**Problem.** A program searches for the electron density of a flat metal sheet by repeated correction. The sheet is a model: uniform, without thickness, its electrons free to move within it. The density starts with a faint ripple of error, one wavelength long in a cell of length $L$, so its wave number is $q = 2\pi/L$. Each step multiplies the correction by $q/(q+q_0)$. With $q_0 = 2$ bohr$^{-1}$ and a truly isolated sheet, one step should remove the ripple.

At $L = 160$ bohr it doesn't. After one step about half the ripple is left, turned upside down. Two explanations are proposed:

- **A:** the sheet is isolated, but someone entered $q_0 = 1.3$ bohr$^{-1}$.
- **B:** $q_0$ is right, but the program repeats the sheet every 40 bohr along its normal, and these images act on it.

The data sheet shows what each explanation predicts. Assume that ripples smaller than $1/100$ of the starting size are lost in numerical noise.

1. Would more steps at $L = 160$ bohr help?
2. Choose a better run: $L = 80$ or $320$ bohr, and how many steps, up to four?
3. Plan a check that leaves $L$ at 160 bohr, and predict its result.

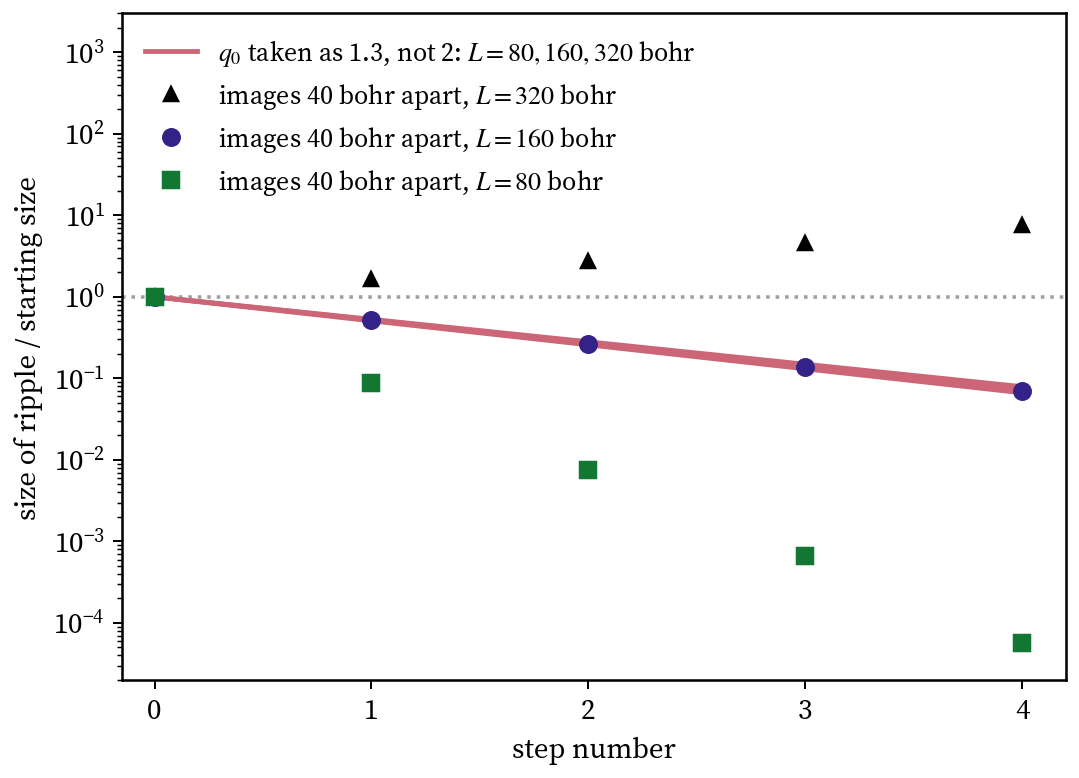

**Solution.**

**1.** Follow the blue circles. They stay on the red band all the way to step 4, so further steps only repeat the same ambiguous factor. The upside-down ripple doesn't help either, since both faults make the program overcorrect.

**2.** We need a quantity to which the two explanations respond differently. The red band is really three lines, one for each cell length, and they hardly separate. The reason is that under A a step removes the fraction $(q+2)/(q+1.3)$ of the ripple. This exceeds 1, and the overshoot is

$$\frac{q+2}{q+1.3}-1=\frac{0.7}{q+1.3}.$$

Since $q$ is below 0.08 bohr$^{-1}$ in all three cells, $L$ barely matters.

Under B it matters greatly. The electric potential of a ripple fades with distance $z$ from its sheet as $e^{-qz} = e^{-2\pi z/L}$, so long ripples reach further. At the nearest image distance, 40 bohr, the surviving fraction is

- for $L = 80$ bohr: $e^{-\pi} \approx 0.04$
- for $L = 320$ bohr: $e^{-\pi/4} \approx 0.46$

In the long cell the images push so hard that the overshoot is larger than the ripple itself, which is why the black triangles climb above the dotted line.

Either cell could decide, so compare the gaps. On a logarithmic axis, a vertical distance is a ratio. At step 1 the short cell leads: from the green square up to the red band the ratio is about $0.5/0.09 \approx 6$, from the band up to the black triangle only $1.7/0.5 \approx 3$.

But the gaps widen with every step, for as long as both ripples can be measured. The second green square is already below the noise limit, so there the measurable ratio is at most about $0.26/0.01 = 26$, and it shrinks afterwards as the red band falls. In the long cell both predictions stay above the limit through step 4, where the ratio is about $7.6/0.08 \approx 95$. The plan is therefore **$L = 320$ bohr, four steps**, starting from a ripple so faint that eight times its size is still faint.

**3.** Change the distance $c$ between the images instead. Under A there are no images acting, so the result must stay on the red band.

Under B, the nearest image contributes in proportion to $e^{-2\pi c/L}$, and the more distant ones also depend only on the ratio $c/L$. Halving $c$ to 20 bohr at $L = 160$ bohr gives

$$\frac{c}{L}=\frac{20}{160}=\frac{40}{320},$$

the same ratio as in the black series. The prediction is already on the data sheet: the ripple should now grow, and after four steps reach almost exactly the height of the last black triangle. "Almost", because $q$ itself has a small influence, about 4% after four steps.

**Decision rule**

| Run, four steps | A predicts | B predicts |
|---|---|---|
| $L=320$, $c=40$ bohr | red band | black triangle |
| $L=160$, $c=20$ bohr | red band | height of black triangle |

The second run is the stricter test of B, because the ripple stays the same and only the images move. If a result lands at neither height, neither fault alone is the explanation.